**Surface potential near flat band: where the constant-splitting equation fails and how to mend it**

Conventions. A uniformly doped p-type substrate with fully ionised acceptor density N_A carries an oxide of capacitance C_ox per area and a gate. The depth y runs from the silicon surface into the bulk. The potential ψ(y) is counted from the equilibrium bulk, and ψs is its value at the surface. Carriers obey Boltzmann statistics, φt = kT/q is the thermal voltage, and ε is the permittivity of silicon. V_GB is the gate-to-bulk voltage. V_FB collects the gate–bulk contact potential difference and the effect of fixed oxide charge. A contact to the inversion layer sets the splitting V_CB > 0 between the hole and electron quasi-Fermi potentials, and this splitting is taken as constant in y.

The equilibrium bulk densities p0 and n0 satisfy p0 − n0 = N_A and p0 n0 = n_i². The Fermi potential is φF = φt ln(p0/n_i). Shorthand: u = ψs/φt, v = V_CB/φt, δ = n0/p0 = exp(−2φF/φt).

**Problem 1. The constant-splitting equation**

Derive the relation between V_GB and ψs, assuming that both ψ and dψ/dy vanish deep in the bulk.

Solution. The hole density is p0 exp(−ψ/φt) and the electron density is n0 exp((ψ − V_CB)/φt). The charge density is therefore

ρ = q[p0 exp(−ψ/φt) − n0 exp((ψ − V_CB)/φt) − p0 + n0].

Multiply Poisson's equation, d²ψ/dy² = −ρ/ε, by 2 dψ/dy and integrate from the deep bulk to the surface. The surface field Es = −dψ/dy at y = 0 obeys

Es² = −(2/ε) ∫ρ dψ, taken from 0 to ψs,
Es² = (2qφt p0/ε) A(u),
A(u) = exp(−u) + u − 1 + δ[exp(−v)(exp(u) − 1) − u].

Gauss's law at the interface gives C_ox(V_GB − V_FB − ψs) = εEs. Squaring it yields

(V_GB − V_FB − ψs)² = γ²φt A(u), with γ = √(2qεp0)/C_ox.

This is the constant-splitting surface potential equation. Its left side is a square, so a real solution needs A(u) ≥ 0.

**Problem 2. The forbidden interval**

Find the values of ψs for which the right side is negative.

Solution. Start with the value and the derivatives at u = 0:

A(0) = 0,
A′(0) = −δ(1 − exp(−v)),
A″(0) = 1 + δ exp(−v).

For V_CB > 0 the slope at the origin is negative, so A drops below zero as soon as ψs becomes positive. The second derivative at any u is exp(−u) + δ exp(u − v), which is positive, so A is convex. It also grows without bound at large u. Hence A has one positive root u*, and it is negative exactly for 0 < u < u*.

To locate the root, set a = δ(1 − exp(−v)) and b = δ exp(−v). The expansion

A = −au + (1 + b)u²/2 − (1 − b)u³/6 + …

vanishes at

u* = 2a + (4/3)a² − 2ab + terms of third order in δ.

When n_i/N_A tends to zero, p0 tends to N_A and δ tends to (n_i/N_A)². To leading order the right side is thus negative for

0 < ψs < 2φt (n_i/N_A)² [1 − exp(−V_CB/φt)].

At V_CB = 0 the interval closes.

**Problem 3. A form that stays non-negative**

Replace the minority-carrier term of φt A by

exp(−(2φF + V_CB)/φt) · [φt exp(ψs/φt) − ψs − φt].

Show that the new right side is never negative, and find its behaviour at flat band.

Solution. Divided by φt, the new expression is

B(u) = [exp(−u) + u − 1] + δ exp(−v)[exp(u) − u − 1].

The inequality exp(x) ≥ 1 + x, used with x = −u and with x = u, makes both brackets non-negative. Both vanish at u = 0 alone. Near that point

B(u) = (1 + δ exp(−v))u²/2 + terms of third order in u.

The linear term has gone, since B − A = δ(1 − exp(−v))u. The square root of B is therefore proportional to |ψs| near flat band, and Es passes through zero linearly when it is given the sign of ψs.

**Problem 4. What the replacement means physically**

Trace the failure to its cause, and find the conditions under which the new form follows from Poisson's equation with the given N_A.

Solution. At ψ = 0 the charge density of Problem 1 is qn0(1 − exp(−v)), which is positive. The splitting lowers the electron density there, while the holes and acceptors keep their equilibrium values. A region with this charge cannot remain at ψ = 0 with zero field, so the boundary condition of Problem 1 contradicts Poisson's equation when V_CB > 0.

The form B with p0 unchanged belongs to a net acceptor density p0 − n0 exp(−v). This exceeds N_A by n0(1 − exp(−v)), just enough to make ψ = 0 neutral.

To keep N_A instead, start from a bulk that is neutral under the splitting. Its densities p_b and n_b satisfy

p_b − n_b = N_A and p_b n_b = n_i² exp(−v),
p_b = N_A/2 + √(N_A²/4 + n_i² exp(−v)).

Since p_b = p0 exp(−ψn/φt), this neutral bulk lies at ψn = φt ln(p0/p_b). The derivative A′(u) equals −ρ/(qp0), so ψn is also the position of the minimum of A.

Now count the surface potential from the neutral bulk: σ = ψs − ψn and s = σ/φt. Integrating Poisson's equation from there gives

Es² = (2qφt/ε){p_b[exp(−s) + s − 1] + n_b[exp(s) − s − 1]}.

This is the form B with u replaced by s, p0 by p_b, and δ by (n_i/p_b)². With these substitutions it satisfies Poisson's equation for the given doping.

For small σ the braces reduce to (p_b + n_b)s²/2. Hence Es = σ/L, with L = √(εφt/[q(p_b + n_b)]). Gauss's law then gives

V_GB − V_FB − ψn = σ[1 + ε/(L C_ox)].

**Problem 5. Silicon at 500 K**

Take N_A = 10¹⁵ cm⁻³ and V_CB = 0.1 V. The model uses an assumed intrinsic density n_i = 2.5 × 10¹⁴ cm⁻³ and an assumed oxide of thickness 10 nm and relative permittivity 3.9. The compiled static dielectric constant of silicon, 11.7 (300 K, Ioffe Institute), is assumed to hold at 500 K. Find the forbidden interval, compare the two right sides inside it, and find the gate voltage that raises the surface 2 mV above the neutral bulk.

Solution.

Step 1: bulk quantities. The thermal voltage is φt = 43.1 mV. Solving p0 − n0 = N_A with p0 n0 = n_i² gives p0 = 1.06 × 10¹⁵ cm⁻³ and n0 = 5.90 × 10¹³ cm⁻³, so δ = 0.0557.

Step 2: the interval. The numerical root of A is u* = 0.103. The constant-splitting equation has a negative right side for

0 < ψs < 4.46 mV.

The leading-order formula of Problem 2 puts the upper edge at 4.86 mV, which is higher than the root. The expansion through second order in δ gives 4.45 mV.

Step 3: the two right sides. The minimum of A lies at ψn = 2.21 mV. The comparison there, with p0 kept in both forms, is:

- Original form: γ²φt A = −0.162 mV². No real gate voltage satisfies the equation.
- Replaced form: γ²φt B = 0.165 mV². The square root is real.

Keeping p0 in the replaced form amounts to raising the net acceptor density by 5.32 percent of N_A.

Step 3 is extended here from a single point to a range of surface potentials: both right sides are plotted against ψs at 500 K, with N_A = 10¹⁵ cm⁻³, V_CB = 0.1 V and the same assumed n_i and oxide. The original form dips below zero between ψs = 0 and the upper edge at 4.46 mV, while the replaced form touches zero only at ψs = 0 and is positive on both sides of it.

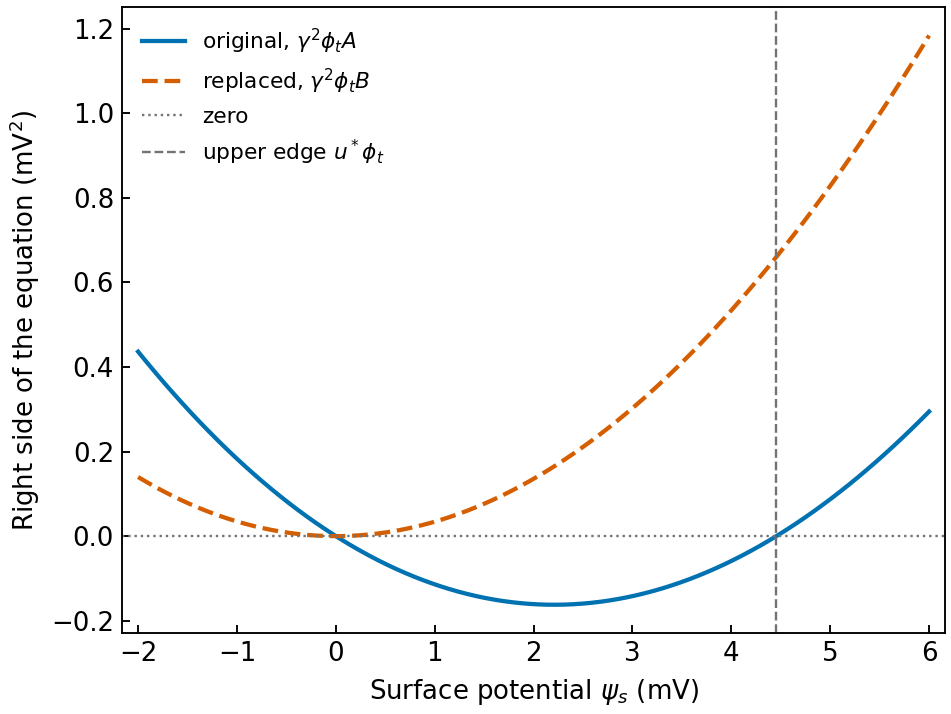

Step 4: the gate voltage at the given doping. The neutral bulk has p_b = 1.01 × 10¹⁵ cm⁻³ and n_b = 6.10 × 10¹² cm⁻³. These give L = 166 nm and a slope 1 + ε/(L C_ox) = 1.181. Using the full expression for Es from Problem 4, a surface potential 2 mV above the neutral bulk requires a gate voltage 2.36 mV above its flat-band value V_FB + ψn.

In this model the original equation loses its real solutions over an interval of a few millivolts, whereas the replaced form gives a real field for every surface potential.